# Critical elasticity at the Mott endpoint

## Definitions and premises

A half-filled Hubbard model on a compressible lattice has the Hamiltonian

$$H=D(v)\,\hat t+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad D(v)=D_0e^{-gv}.$$

Here $\hat t$ is the hopping operator for unit half-bandwidth, $v=(V-V_0)/V_0$ is the volume strain, and $U$ and $g>0$ are constants. Write $\varepsilon=-v$ for the compression and $h=\ln(D/D_0)=g\varepsilon$. Densities refer to the volume $V_0$. From the electronic free-energy density $f(h,T)$ at fixed homogeneous strain define

$$w=-\frac{\partial f}{\partial h}=-\frac{\langle D\hat t\rangle}{V_0},\qquad \chi=\frac{\partial w}{\partial h}.$$

Let the rigid lattice have a Mott endpoint at $(h_0,T_0)$, where $w=w_0$. The order parameter is $\eta=w-w_0$. Since $df=-gw\,d\varepsilon$ at fixed $T$, its coupling to strain is $-g\varepsilon\eta$. For a harmonic lattice with constant bare bulk modulus $K_0$, the equilibrium strain at pressure $p$ minimises

$$G=\tfrac12K_0\varepsilon^2-p\varepsilon+f(g\varepsilon,T).$$

We restrict $h$ to a neighbourhood of $h_0$ and make three premises for $T>T_0$:

- $f$ is analytic.
- As a function of $h$, $\chi$ has a single maximum $\chi_{\max}(T)$, at which $\partial_h^2\chi<0$.
- $\chi_{\max}$ diverges as $T\to T_0$, has $d\chi_{\max}/dT<0$, and falls below $K_0/g^2$ on heating.

## General statement

**Softening.** The isothermal bulk modulus is

$$K_{\rm eff}=\frac{\partial p}{\partial\varepsilon}=K_0-g^2\chi.\tag{1}$$

**Shifted endpoint.** The crystal becomes unstable at a finite susceptibility. Its endpoint $(p_c,\varepsilon_c,T_c)$ obeys

$$\chi_{\max}(T_c)=K_0/g^2,\qquad T_c>T_0.\tag{2}$$

**Failure of Hooke's law.** Put $x=\varepsilon-\varepsilon_c$ and $\delta p=p-p_c$. At $T_c$, as $\delta p\to0$,

$$x\simeq\left(\frac{6\,\delta p}{B}\right)^{1/3},\qquad B=-g^4\,\partial_h^2\chi\,\big|_c>0,\tag{3}$$

with the real cube root. Below $T_c$ the strain has a jump, which vanishes in proportion to $(T_c-T)^{1/2}$ as $T\to T_c$. These are Landau mean-field exponents, whatever the exponents of the rigid lattice.

**Role of shear.** In an isotropic solid with shear modulus $\mu>0$, nonuniform strain fluctuations leave these exponents unchanged, under the premises given in the last proof.

## The two-mode model

The model keeps the strain and one electronic mode $m=\eta/W$, where $W>0$ is an energy density. It is defined by

$$f=-w_0y+W\min_m\left[\tfrac12\tau m^2+\tfrac14m^4-ym\right],$$

with $y=h-h_0$ and $\tau=(T-T_0)/T_0$. Its endpoint lies at

$$\tau_c=\frac{g^2W}{K_0},\quad T_c=T_0(1+\tau_c),\quad \varepsilon_c=\frac{h_0}{g},\quad p_c=K_0\varepsilon_c-gw_0.\tag{4}$$

Its critical isotherm is

$$x=\frac{\tau_c}{g}\left(\frac{g\,\delta p}{K_0}\right)^{1/3}+\frac{\delta p}{K_0},\tag{5}$$

and for $T<T_c$ its strain jumps at $p_c$ by

$$\Delta\varepsilon=\frac{2\tau_c}{g}\sqrt{\tau_c-\tau}.\tag{6}$$

## Proofs

### Homogeneous strain

The condition $\partial G/\partial\varepsilon=0$ gives the equation of state

$$p=K_0\varepsilon-g\,w(g\varepsilon,T).$$

Differentiating it gives (1). The smallest modulus on an isotherm is therefore $-k$, where $k=g^2\chi_{\max}-K_0$. By the third premise $k$ has a single, simple zero, which lies above $T_0$. Above that temperature $p(\varepsilon)$ is monotonic. Below it there is an interval with $K_{\rm eff}<0$, which the crystal crosses by a first-order jump. This proves (2).

Because $T_c>T_0$, the isotherms near $T_c$ have Taylor series. Let $s$ be the strain measured from the maximum of $\chi$, and $p_i$ the pressure at that maximum. There $\partial_\varepsilon^2p=-g^3\partial_h\chi$ vanishes, so to leading order

$$p-p_i=-ks+\tfrac16Bs^3.$$

At $T_c$ one has $k=0$ and $s=x$, which gives (3). The ratio $x/\delta p$ diverges as $|\delta p|^{-2/3}$, so there is no linear regime around $p_c$. The cubic is odd in $s$, so just below $T_c$ Maxwell's equal-area rule gives, to leading order, coexistence at $s=\pm\sqrt{6k/B}$, with $k\propto T_c-T$.

### Solution of the model

Minimising over $m$ gives $y=\tau m+m^3$ and $w=w_0+Wm$. Hence

$$\chi=\frac{W}{\tau+3m^2}.$$

For $\tau>0$ the maximum is $W/\tau$ at $y=0$, and the three premises hold. With $\varepsilon_c$ and $p_c$ from (4), $y=gx$. Up to terms independent of $x$ and $m$, the function to be minimised is

$$G=\tfrac12K_0x^2-x\,\delta p+W\left[\tfrac12\tau m^2+\tfrac14m^4-gxm\right].$$

Its minimum over $x$ lies at

$$x=\frac{\delta p+gWm}{K_0}=\frac{\delta p}{K_0}+\frac{\tau_c}{g}\,m,\tag{7}$$

and leaves

$$G=W\left[\tfrac12(\tau-\tau_c)m^2+\tfrac14m^4-\frac{g\,\delta p}{K_0}\,m\right]-\frac{\delta p^2}{2K_0}.$$

This quartic has its endpoint at $\tau=\tau_c$, $\delta p=0$, which proves (4). At $\tau_c$ its minimum is $m=(g\,\delta p/K_0)^{1/3}$, and (7) becomes (5). For $\tau<\tau_c$ and $\delta p=0$ it has two equal minima $m=\pm\sqrt{\tau_c-\tau}$, and (7) gives (6).

### Nonuniform strain

Take an isotropic harmonic solid whose strain tensor $e$ consists of a uniform part and periodic displacement waves. With $e'$ the traceless part of $e$, the elastic energy density is $\tfrac12K_0(\operatorname{tr}e)^2+\mu\operatorname{tr}e'^2$. Let $\eta(\mathbf r)$ have short-range interactions and the local coupling $-g\varepsilon(\mathbf r)\eta(\mathbf r)$.

Transverse waves carry no compression and decouple. A longitudinal wave is a uniaxial strain, with $\operatorname{tr}e'^2=\tfrac23\varepsilon^2$, so its modulus is

$$M=K_0+\tfrac43\mu.$$

The Gaussian integral over these waves contributes $-g^2|\eta_{\mathbf q}|^2/2M$ for each wavevector $\mathbf q\ne0$. By Parseval's theorem the sum is $-g^2\big(\overline{\eta^2}-\bar\eta^2\big)/2M$, where bars denote volume averages.

The term in $\overline{\eta^2}$ is local. Absorb it into the short-range electronic system, whose free-energy density at fixed $\bar\eta$ is then $\Gamma(\bar\eta)$, with susceptibility $\chi_s=1/\Gamma''$. Eliminating the uniform strain, $\varepsilon=(p+gw_0+g\bar\eta)/K_0$, leaves, up to terms independent of $\bar\eta$,

$$G=\Gamma(\bar\eta)-\tfrac12\Lambda\bar\eta^2-\frac{g(p+gw_0)}{K_0}\,\bar\eta,\qquad \Lambda=\frac{g^2}{K_0}-\frac{g^2}{M}=\frac{4\mu g^2}{3K_0M}.$$

The single variable $\bar\eta$ has the weight $e^{-V_0G/k_BT}$, so it minimises $G$ in the thermodynamic limit. The endpoint requires $\chi_s=1/\Lambda$, which is finite for $\mu>0$.

Suppose that the short-range system obeys the three premises, with its own critical temperature and with $1/\Lambda$ in place of $K_0/g^2$. Then $\Gamma$ is analytic at the endpoint, with $\Gamma''=\Lambda$, $\Gamma'''=0$ and $\Gamma''''>0$. Thus $G$ is a Landau quartic to leading order, and $\varepsilon$, being linear in $\bar\eta$, has the exponents $1/3$ and $1/2$. For $\mu=0$, $\Lambda$ vanishes and the endpoint falls on the singularity of the short-range system.

## Comparison and numbers

At the model's endpoint $\chi=W/\tau_c=K_0/g^2$, as (2) requires. The expansion $\chi=W/\tau-3Wy^2/\tau^4+\dots$ gives

$$B=\frac{6g^4W}{\tau_c^4}=\frac{6K_0g^2}{\tau_c^3}.$$

With this $B$, the general law (3) is the first term of (5). Likewise $k=K_0(\tau_c/\tau-1)$ turns the general jump $2\sqrt{6k/B}$ into (6) as $\tau\to\tau_c$. The ratio of the second term of (5) to the first is $|\delta p/p^*|^{2/3}$, where $p^*=K_0\tau_c^{3/2}/g$. The cube root therefore dominates for $|\delta p|<p^*$.

For a model correlated oxide assume $K_0$ = 200 GPa, $\mu$ = 75 GPa, $g$ = 4, $W$ = 1 GPa, $w_0$ = 2 GPa, $h_0$ = 0.2 and $T_0$ = 400 K. The endpoint then moves up to $T_c$ = 432 K, at $p_c$ = 2 GPa, where $\chi$ = 12.5 GPa. The crossover pressure is $p^*$ = 1.13 GPa.

On the critical isotherm (1) gives $K_{\rm eff}=3K_0m^2/(\tau_c+3m^2)$, and the model has these values:

| $\delta p$ (MPa) | $x$ from (5) | $x$ from (3) | Bare Hooke strain $\delta p/K_0$ | $K_{\rm eff}$ (GPa) |
|---|---|---|---|---|
| 1 | 5.48 × 10⁻⁴ | 5.43 × 10⁻⁴ | 5.00 × 10⁻⁶ | 5.38 |
| 10 | 0.00122 | 0.00117 | 5.00 × 10⁻⁵ | 22.7 |
| 100 | 0.00302 | 0.00252 | 5.00 × 10⁻⁴ | 74.6 |
| 1000 | 0.0104 | 0.00543 | 0.00500 | 147 |

At 425 K, between $T_0$ and $T_c$, the rigid lattice has no transition and $\chi_{\max}$ = 16 GPa. The compressible crystal has a first-order transition there, with a volume jump of 0.529 % of $V_0$.

The plot below shows the model's isotherms $\delta p=K_0x-gWm$, with the same parameters, at 425 K, at $T_c$ = 432 K and at 464 K. Their slope is $K_{\rm eff}$, which is positive everywhere above $T_c$ and vanishes at $x=0$ on the critical isotherm, where Hooke's law fails. The coldest isotherm has an unstable interval of negative slope, which the crystal crosses at $p_c$ by jumping between the marked strains $x=\pm\Delta\varepsilon/2$.

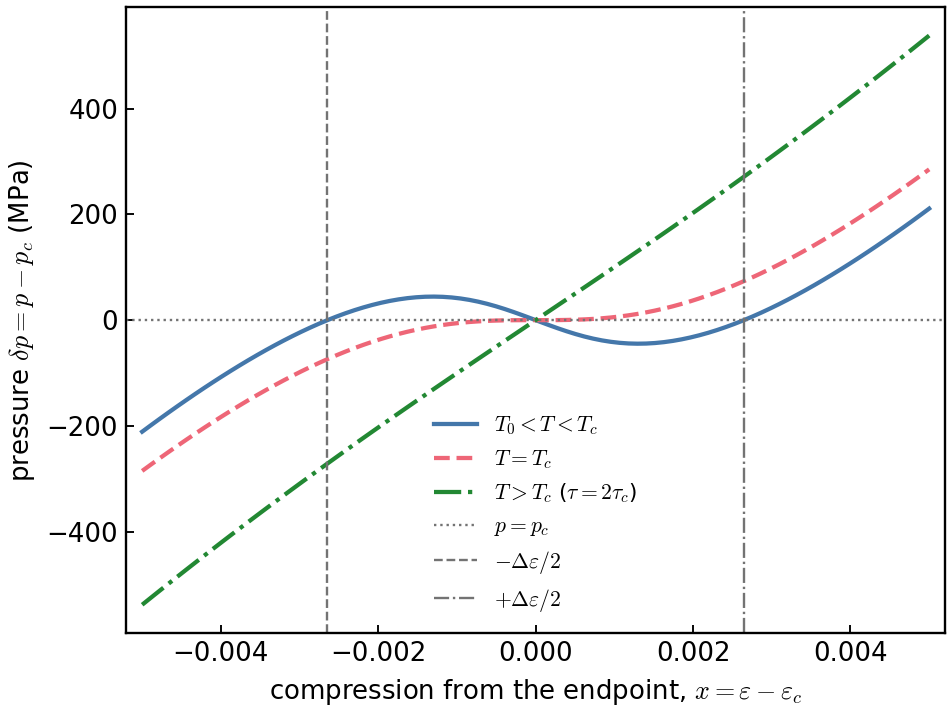

Finally, add one longitudinal wave to the model, with the same quadratic electronic energy as the uniform mode. At $m=0$ its stiffness matrix in the variables $(\eta_{\mathbf q},\varepsilon_{\mathbf q})$ is

$$\begin{pmatrix}\tau/W&-g\\-g&M\end{pmatrix}.$$

Eliminating $\eta_{\mathbf q}$ leaves the modulus $M-g^2W/\tau$, which equals $\tfrac43\mu$ at $T_c$. The wave softens from 300 GPa to 100 GPa and remains stable at the endpoint, where the bulk modulus vanishes.